## How far does a flush copper via rise when it is heated?

**Question.** A copper via of 1 µm diameter ends flush with the surface of its wafer. Before hybrid bonding, while its top is still free, the whole assembly is heated by 200 K. The copper expands more than its surroundings and is bonded to them along its side. If everything stays elastic, how far do the centre and the edge of the via rise above the distant surface? And does a deeper via rise further, since it has more length to expand?

---

**Answer.** For a via of radius $a$, thermal misfit strain $e$ and Poisson ratio $\nu$, much deeper than it is wide, the rises are

$$h_{\text{centre}}=2(1+\nu)\,a\,e,\qquad h_{\text{edge}}=\frac{4}{\pi}(1+\nu)\,a\,e .$$

The depth $L$ drops out in the limit $L/a\to\infty$. The derivation below keeps $L$ finite until the end, so it also gives the size of the depth correction.

### Premises and conventions

- The body is the half-space $z\ge 0$, with $z$ pointing into it. The surface $z=0$ is free of traction. The rise is $h=-u_z$ at $z=0$.
- The via fills the cylinder of radius $a$ from $z=0$ to $z=L$ and is perfectly bonded to its surroundings.
- Via and surroundings are linear elastic and isotropic, with the same shear modulus $G$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small.
- The temperature rise $\Delta T$ is uniform. The expansion coefficients are $\alpha_v$ in the via and $\alpha_m$ around it, both constant over the heating. Displacements are counted from the flush state before heating.

The displacement $\alpha_m\Delta T\,\mathbf x$ describes free, stress-free expansion of a uniform half-space. It has no $z$ component at $z=0$, so it leaves the surface flat. After it is subtracted, the remaining stress-free strain is $e\,\delta_{ij}$ inside the via and zero outside, with

$$e=(\alpha_v-\alpha_m)\,\Delta T .$$

I take $e>0$. From here on, $\mathbf u$ is the remaining displacement and $\varepsilon_{ij}$ its strain. Hooke's law reads $\sigma_{ij}=C_{ijkl}(\varepsilon_{kl}-e\chi\,\delta_{kl})$, where $\chi=1$ in the via and $0$ elsewhere.

The reference is the distant surface: $\mathbf u\to0$ and $R\,\sigma_{ij}\to0$ at large distance $R$. The displacement is continuous. The stress is bounded away from the top and bottom rims of the via, and near a rim it grows more slowly than the inverse distance from that rim.

### Step 1: a probe load turns the problem into an integral

Consider a second state of the same half-space, without misfit. A point force $P$ acts in the $+z$ direction at the surface point $\mathbf x_0$, which does not lie on the rim. Mark its fields with hats, so that $\hat\sigma_{ij}=C_{ijkl}\hat\varepsilon_{kl}$.

Both stress fields are in equilibrium without body forces. The divergence theorem therefore turns each mixed work integral into the work of surface loads:

$$\int\hat\sigma_{ij}\,\varepsilon_{ij}\,dV=P\,u_z(\mathbf x_0),\qquad \int\sigma_{ij}\,\hat\varepsilon_{ij}\,dV=0 .$$

The second integral vanishes because the heated body carries no external load. The other boundary terms drop out for these reasons:

- On a distant hemisphere, $\hat\sigma\sim R^{-2}$ and $\hat u\sim R^{-1}$ while the area grows as $R^2$. The conditions on $\mathbf u$ and $\sigma_{ij}$ at large $R$ make both terms vanish.
- On a small hemisphere of radius $\rho$ around $\mathbf x_0$, the product $\sigma\hat u$ grows as $1/\rho$ while the area shrinks as $\rho^2$. The hatted tractions there balance $P$, and continuity of $\mathbf u$ gives the term $P\,u_z(\mathbf x_0)$.
- On a thin tube around a rim, the area is proportional to the tube radius, and stress times radius tends to zero.
- At the bonded interface, tractions and displacements are continuous, so the contributions from its two sides cancel.

The symmetry $C_{ijkl}=C_{klij}$ gives

$$\sigma_{ij}\hat\varepsilon_{ij}=\hat\sigma_{ij}\varepsilon_{ij}-e\chi\,\hat\sigma_{kk}.$$

Integrating this and inserting the two work integrals yields

$$P\,u_z(\mathbf x_0)=e\int_{\text{via}}\hat\sigma_{kk}\,dV. \tag{1}$$

The misfit is equal in all directions, so the probe enters through the trace of its stress.

### Step 2: the trace of the probe stress

The probe state is Boussinesq's solution for a normal point force on an isotropic half-space. Let $s$ be the horizontal distance from the load and $R=\sqrt{s^2+z^2}$. Then

$$\hat u_s=\frac{P}{4\pi G}\left[\frac{sz}{R^3}-\frac{(1-2\nu)s}{R(R+z)}\right],\qquad
\hat u_z=\frac{P}{4\pi G}\left[\frac{z^2}{R^3}+\frac{2(1-\nu)}{R}\right].$$

Its stresses on horizontal planes are

$$\hat\sigma_{zz}=-\frac{3Pz^3}{2\pi R^5},\qquad \hat\sigma_{sz}=-\frac{3Psz^2}{2\pi R^5}.$$

Both vanish at $z=0$ for $s>0$, as a free surface requires. The integral of $\hat\sigma_{zz}$ over any plane $z>0$ is $-P$, which balances the load.

For the divergence, use $s^2=(R-z)(R+z)$, so that $s^2/[R(R+z)]=1-z/R$. The terms of $\nabla\cdot\hat{\mathbf u}=\frac1s\partial_s(s\hat u_s)+\partial_z\hat u_z$ are then

$$\frac1s\,\partial_s\frac{s^2z}{R^3}+\partial_z\frac{z^2}{R^3}=\frac{4z}{R^3}-\frac{3z(s^2+z^2)}{R^5}=\frac{z}{R^3},$$

$$-\frac{1-2\nu}{s}\,\partial_s\left(1-\frac zR\right)=-(1-2\nu)\frac{z}{R^3},\qquad 2(1-\nu)\,\partial_z\frac1R=-2(1-\nu)\frac{z}{R^3}.$$

They add up to $-2(1-2\nu)z/R^3$. Isotropic elasticity gives $\hat\sigma_{kk}=2G\frac{1+\nu}{1-2\nu}\nabla\cdot\hat{\mathbf u}$, hence

$$\hat\sigma_{kk}=-\frac{(1+\nu)P}{\pi}\,\frac{z}{R^3}.$$

Insert this in (1) and use $h=-u_z$:

$$h(\mathbf x_0)=\frac{(1+\nu)e}{\pi}\int_{\text{via}}\frac{z}{(s^2+z^2)^{3/2}}\,dV. \tag{2}$$

The load $P$ and the modulus $G$ have cancelled.

### Step 3: integrate over depth

At fixed $s$,

$$\int_0^L\frac{z\,dz}{(s^2+z^2)^{3/2}}=\frac1s-\frac1{\sqrt{s^2+L^2}} .$$

What remains is an integral over the circular cross-section of the via:

$$h=\frac{(1+\nu)e}{\pi}\int_{\text{disc}}\left(\frac1s-\frac1{\sqrt{s^2+L^2}}\right)dA. \tag{3}$$

The second term is the depth correction. Its integrand is at most $1/L$ and the disc has area $\pi a^2$, so

$$0<h_{L=\infty}-h_L\le(1+\nu)\,e\,\frac{a^2}{L}. \tag{4}$$

The correction vanishes as $L\to\infty$ at fixed $a$.

### Step 4: integrate over the disc

Let the observation point lie at radius $r<a$ and use polar coordinates $(s,\theta)$ about it, with $\theta$ measured from the outward radial direction. The area element is $s\,ds\,d\theta$, so the factor $1/s$ cancels. What is left is the distance $\ell(\theta)$ to the rim, integrated over angle.

The rim satisfies $r^2+\ell^2+2r\ell\cos\theta=a^2$, whose positive root is

$$\ell(\theta)=-r\cos\theta+\sqrt{a^2-r^2\sin^2\theta}.$$

The cosine integrates to zero over a full turn, and the root contributes four equal quarters:

$$\int_{\text{disc}}\frac{dA}{s}=4a\,E(r/a),\qquad E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta .$$

The profile of the top of a long via is therefore

$$h(r)=\frac{4}{\pi}(1+\nu)\,a\,e\,E(r/a),\qquad r\le a. \tag{5}$$

The edge value follows from $r\to a$, because the displacement is continuous. With $E(0)=\pi/2$ and $E(1)=1$,

$$\boxed{h(0)=2(1+\nu)\,a\,e,\qquad h(a)=\frac4\pi(1+\nu)\,a\,e}$$

Since $E(k)$ decreases with $k$, the top is a dome whose edge stands at 0.637 of the central height.

These heights are indeed measured from the distant surface. For $r>a$, every point of the disc has $s\ge r-a$, so (3) gives $h(r)\le(1+\nu)e\,a^2/(r-a)$, which tends to zero far away.

### How the central rise depends on depth

On the axis, a slice of the via between depths $z$ and $z+dz$ contributes, by (2),

$$dh=2(1+\nu)e\left(1-\frac{z}{\sqrt{a^2+z^2}}\right)dz .$$

The bracket falls as $a^2/(2z^2)$ for $z\gg a$, so the sum over slices converges. Integration from $0$ to $L$ gives the central rise at finite depth:

$$h_L(0)=2(1+\nu)e\left(a+L-\sqrt{a^2+L^2}\right). \tag{6}$$

Setting $L=a$ shows that the top length $a$ alone supplies the fraction 0.586 of the full central rise. The scale of the protrusion is thus the radius.

### A second route: clamp the via, then release its top

The long-via result also follows by superposition. First let the via run through an infinite body in both directions, with no axial displacement. The radial displacement is $\beta r$ inside and $\beta a^2/r$ outside. With $\lambda=2G\nu/(1-2\nu)$, equal radial stress on both sides of $r=a$ requires

$$\lambda(2\beta-3e)+2G(\beta-e)=-2G\beta\quad\Rightarrow\quad \beta=\frac{(1+\nu)e}{2(1-\nu)} .$$

The axial stress inside is then

$$\sigma_{zz}=\lambda(2\beta-3e)-2Ge=-p,\qquad p=\frac{2G(1+\nu)e}{1-\nu}.$$

Outside, $\sigma_{zz}=0$, because the outer field has neither dilatation nor axial strain. There is no shear stress on horizontal planes.

Now cut the body at $z=0$ and keep the lower half. It stays in this state, with a flat surface, if a pressure $p$ acts on the disc. Removing that pressure means adding an outward pull $p$. By Boussinesq's $\hat u_z$ at $z=0$, a surface force $P$ displaces the surface by $(1-\nu)P/(2\pi Gs)$ along its own direction. The rise is therefore

$$h=\frac{(1-\nu)p}{2\pi G}\int_{\text{disc}}\frac{dA}{s}=\frac{(1+\nu)e}{\pi}\,4a\,E(r/a),$$

in agreement with (5). In this picture the side bond holds back the axial expansion deep down, and the surface rises because the axial compression is released at the top.

### Numbers for the via in the question

The radius is $a$ = 0.500 µm and the heating is 200 K. For copper I take the compiled linear expansion of 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL), held constant over the heating. The surroundings are a model half-space with an assumed expansion of 3 ppm/K. The assumed common Poisson ratio is 0.3, and the assumed via depth is 10 µm.

The misfit strain is $e$ = 0.00270. The long-via formulas then give

- centre: 3.51 nm,
- edge: 2.23 nm.

The centre thus stands 1.28 nm above the edge. At the assumed depth, (6) gives a central rise of 3.42 nm, which is 0.0877 nm below the long-via value. By (4), making the via deeper still could add no more than 0.0877 nm at any point of its top.

The central rise at finite depth, from (6), is compared here with its long-via limit as $L$ varies, for a fixed radius of 0.500 µm, misfit strain of 0.00270 and Poisson ratio of 0.3. The rise already reaches 0.586 of the limit at $L=a$, then flattens and approaches it from below.

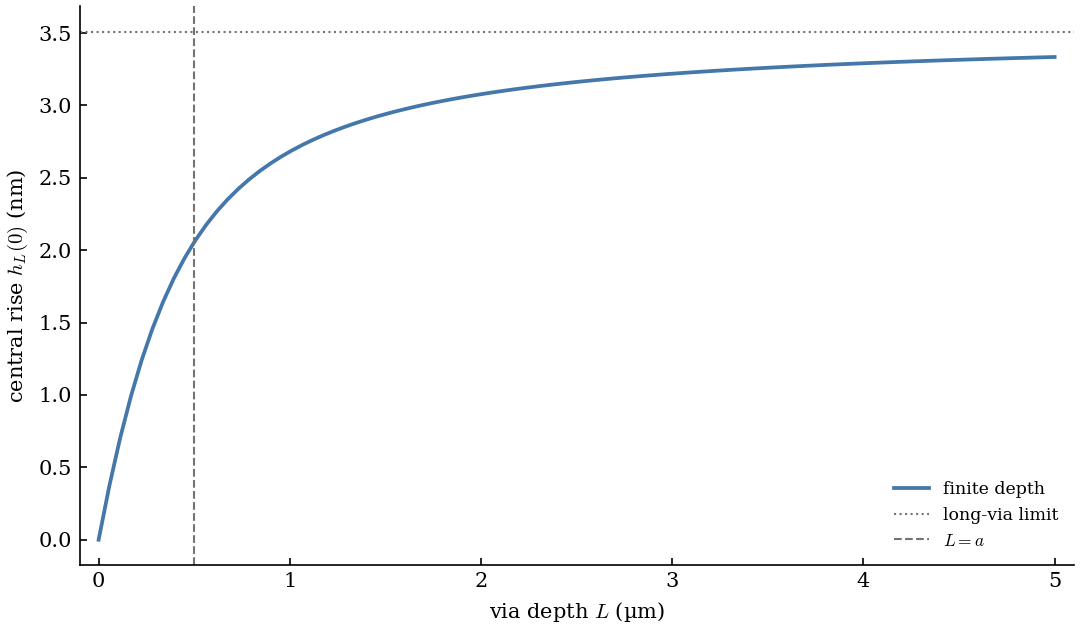

